\section*{Read noise margin of the load-free cell: a wrong high level and its repair}

\paragraph{On the cell and the conventions.}
The cell consists of four n-channel transistors: two cross-coupled drivers with grounded sources, and two access transistors that join the storage nodes to the bitlines. During a read, both bitlines and the wordline are held at $V_{DD}$. All devices have the same threshold $V_T$, with $0<V_T<V_{DD}$, independent of source voltage. Load and leakage currents are taken as zero, and a node whose driver is off rests at the level to which its access transistor charges it from below. The drain current vanishes for $V_{GS}\le V_T$ and otherwise obeys
\begin{equation}
I=\frac{\beta}{2}\begin{cases}(V_{GS}-V_T)^2, & V_{DS}\ge V_{GS}-V_T\ \text{(saturation)},\\[2pt] 2(V_{GS}-V_T)V_{DS}-V_{DS}^2, & V_{DS}<V_{GS}-V_T\ \text{(triode)}.\end{cases}
\label{eq:law}
\end{equation}
An access transistor has $V_{DS}=V_{GS}$, so it is saturated whenever it conducts. The cell ratio is $r=\beta_{\mathrm{driver}}/\beta_{\mathrm{access}}$, and we abbreviate
\begin{equation}
s=\sqrt r,\qquad V_s=V_{DD}-V_T,\qquad D=1+r+2r^{3/2}.
\label{eq:abbr}
\end{equation}
Numbers refer to a model cell with $V_{DD}=2.5$~V, $V_T=0.5$~V and $r=2.5$.

\paragraph{On what is maximised.}
A half cell, one driver with its access transistor, turns a driver gate voltage $x$ into a node voltage $y=f(x)$. Two static noise sources of size $V_n\ge0$ raise the gate fed by the low node $y_L$ and lower the gate fed by the high node $y_H$:
\begin{equation}
y_H=f(y_L+V_n),\qquad y_L=f(y_H-V_n).
\label{eq:loop}
\end{equation}
The static noise margin (SNM) is the largest $V_n$ for which a solution with $y_H>y_L$ exists. The points $(y_L+V_n,\,y_H)$ on the transfer curve and $(y_L,\,y_H-V_n)$ on its mirror image are opposite corners of a square of side $V_n$.

\paragraph{A wrong attempt.}
The argument in this comment is wrong, and so is its answer. Take the high node to sit at $V_{DD}$ until its driver turns on at $x=V_T$. Beyond that point both devices are saturated, and equal currents make the access overdrive change $s$ times as fast as the driver overdrive. The curve therefore falls with slope $-s$:
\begin{equation}
y=V_{DD}-s\,(x-V_T)\qquad\text{(wrong)}.
\label{eq:wrongline}
\end{equation}
On the low side the driver is in the triode region, and the current balance reads
\begin{equation}
(V_s-y)^2=r\left[2(x-V_T)y-y^2\right].
\label{eq:triode}
\end{equation}
Solving for the gate voltage gives
\begin{equation}
x=g(y)=V_T-\frac{V_s}{r}+\frac{V_s^2}{2ry}+\frac{(1+r)\,y}{2r}.
\label{eq:g}
\end{equation}
The second of equations \eqref{eq:loop} becomes $y_H-V_n=g(y_L)$. Taking $y_H$ from \eqref{eq:wrongline} at $x=y_L+V_n$ yields
\begin{equation}
(1+s)V_n=V_{DD}+(s-1)V_T+\frac{V_s}{r}-\left(\frac{V_s^2}{2ry_L}+\frac{Dy_L}{2r}\right)\qquad\text{(wrong)}.
\label{eq:wrongvn}
\end{equation}
The two terms in the last bracket have a fixed product, so their sum is least when they are equal. This happens at
\begin{equation}
y_L=y_*=\frac{V_s}{\sqrt D},
\label{eq:ystar}
\end{equation}
where the sum is $V_s\sqrt D/r$. The attempt ends with
\begin{equation}
\mathrm{SNM}_{\mathrm w}=\frac{V_{DD}+(s-1)V_T+(V_s/r)\,(1-\sqrt D)}{1+s}\qquad\text{(wrong)},
\label{eq:wrong}
\end{equation}
or 344 mV for the model cell.

\paragraph{The symptom: a margin without gain.}
At $r=1$, where $D=4$, equation \eqref{eq:wrong} gives $V_T/2=250$~mV. Such a cell can have no positive margin, as a bound on the slope shows.

The current of a conducting driver rises with $x$ and does not fall with $y$, while the access current falls with $y$. Hence $f$ is continuous and decreasing once the driver is on; before that it is constant. The triode branch ends at the knee $y=x-V_T$, where \eqref{eq:triode} gives
\begin{equation}
y_k=\frac{V_s}{1+s},\qquad x_k=V_T+y_k.
\label{eq:knee}
\end{equation}
The derivative $g'(y)=(1+r)/(2r)-V_s^2/(2ry^2)$ equals $-1/s$ at the knee and is more negative for smaller $y$. Thus $|f'|\le s$ on every branch. Since $f$ does not increase, $\Delta=y_H-y_L>0$ requires $y_H-V_n>y_L+V_n$, and \eqref{eq:loop} implies
\begin{equation}
\Delta\le s\,(\Delta-2V_n).
\label{eq:bound}
\end{equation}
For $s=1$ this excludes every $V_n>0$, in contradiction with \eqref{eq:wrong}.

A second check locates the trouble. At $x_k$ the line \eqref{eq:wrongline} gives $V_{DD}-sy_k=y_k+V_T$, whereas the triode branch gives $y_k$. The curve used in the attempt jumps by one threshold voltage.

\paragraph{The faulty line.}
It is \eqref{eq:wrongline}: its slope is right and its starting level is wrong. The source of the access transistor is the storage node, so its overdrive is $V_{DD}-y-V_T=V_s-y$. Charging stops at $V_s=2$~V, one threshold below the bitline. The line \eqref{eq:wrongline} therefore violates the current balance. At the attempt's own operating point, $x=0.937$~V and $y=1.81$~V, the driver would draw 13.2 times the current that the access transistor supplies. Equations \eqref{eq:triode} and \eqref{eq:g} contain the correct overdrive and stand.

\paragraph{The mended derivation.}
For $x\le V_T$ the curve is the plateau $y=V_s$. With both devices saturated the balance is $(V_s-y)^2=r(x-V_T)^2$. Both overdrives are non-negative, so
\begin{equation}
y=V_s-s\,(x-V_T),\qquad V_T\le x\le x_k.
\label{eq:line}
\end{equation}
This line meets the triode branch at the knee with equal value and slope. Inserting it into $y_H-V_n=g(y_L)$ gives
\begin{equation}
(1+s)V_n=(s-1)V_T+\frac{(1+r)V_s}{r}-\left(\frac{V_s^2}{2ry_L}+\frac{Dy_L}{2r}\right).
\label{eq:vn}
\end{equation}
The last bracket is unchanged, so the maximum still lies at \eqref{eq:ystar}, and
\begin{equation}
\boxed{\mathrm{SNM}=\frac{(\sqrt r-1)V_T+\dfrac{V_{DD}-V_T}{r}\left[1+r-\sqrt{1+r+2r^{3/2}}\right]}{1+\sqrt r}}
\label{eq:snm}
\end{equation}
At the maximum $g'(y_*)=-s$. The mirrored curve is then parallel to the straight part, and the loop gain is $(-s)(-1/s)=1$. The identity $(1+r)^2-D=r(s-1)^2$ turns the result into
\begin{equation}
\mathrm{SNM}=\frac{s-1}{s+1}\left[V_T+\frac{(s-1)V_s}{1+r+\sqrt D}\right],
\label{eq:factored}
\end{equation}
which is positive for $r>1$ and vanishes at $r=1$, as \eqref{eq:bound} demands.

\paragraph{On the choice of branches.}
Equation \eqref{eq:snm} presupposes a low-side driver in the triode region and a high side on the straight part. The first premise, $y_*<y_k$, follows for $r>1$ from $D-(1+s)^2=2s(r-1)$. The range of validity within the device model is therefore
\begin{equation}
r>1,\qquad V_T\le y_*+\mathrm{SNM}\le x_k.
\label{eq:range}
\end{equation}
No other pairing of branches gives a larger $V_n$. The high-side driver has its drain above its gate, because $y_H>y_L+V_n$, so it is saturated or off. If it is off, the plateau lies below the extension of \eqref{eq:line}, and $V_n$ is smaller than the line would give at the same $y_L$. If the low-side driver is saturated, $g$ is replaced by $V_T+(V_s-y_L)/s$. With the high side on the line, this gives $(1+s)\,dV_n/dy_L=1/s-s<0$, so $V_n$ stays below its value at the knee.

\paragraph{The size of the error.}
In the model cell $y_*=0.592$~V. The high-side gate voltage $y_*+\mathrm{SNM}=0.743$~V lies between $V_T$ and $x_k=1.27$~V, so \eqref{eq:range} is met. The margin is 151 mV, against the wrong 344 mV. Subtracting \eqref{eq:snm} from \eqref{eq:wrong} gives
\begin{equation}
\mathrm{SNM}_{\mathrm w}-\mathrm{SNM}=\frac{V_T}{1+\sqrt r},
\label{eq:error}
\end{equation}
independent of $V_{DD}$. This excess is 194 mV, larger than the margin itself: the attempt overstates the margin by a factor of 2.29.

\paragraph{On making the slip in both branches.}
If $V_{DD}$ replaces $V_s$ in \eqref{eq:triode} as well, the curve is continuous and the result vanishes at $r=1$, so neither check exposes the slip. The answer is then \eqref{eq:snm} with $V_{DD}$ in place of $V_{DD}-V_T$, which is too large by
\begin{equation}
\frac{V_T\,(1+r-\sqrt D)}{r\,(1+s)}.
\label{eq:error2}
\end{equation}
For the model cell this wrong value is 160 mV, an excess of 9.5 mV or 6.3\%. The test that exposes it is \eqref{eq:law} itself: that curve requires an access current at node voltages between $V_s$ and $V_{DD}$, where the access transistor has $V_{GS}<V_T$ and carries none.

The check at $r=1$ exposes the wrong high level but not the slip in both branches, as the three margins show when plotted against the cell ratio at $V_{DD}=2.5$~V and $V_T=0.5$~V. The mended margin \eqref{eq:snm} rises from zero, whereas the attempt \eqref{eq:wrong} starts at 250 mV and stays too high by $V_T/(1+\sqrt r)$. With the slip in both branches the curve also starts from zero and drifts only slowly above the correct one, by 9.5 mV at the model cell's $r=2.5$.

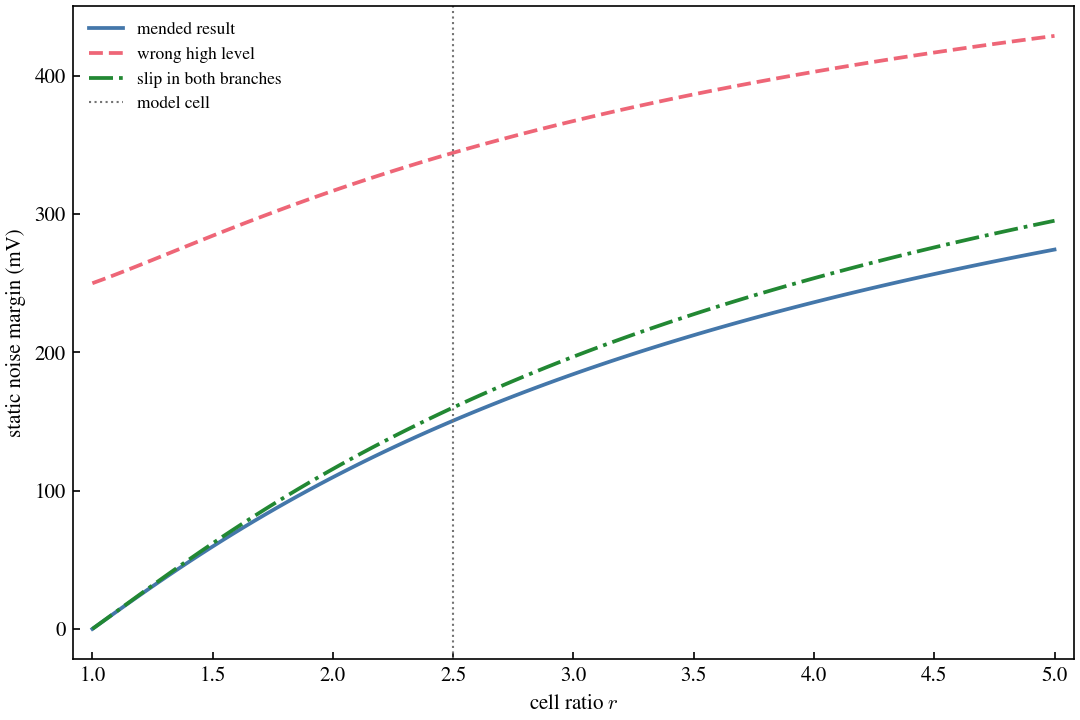

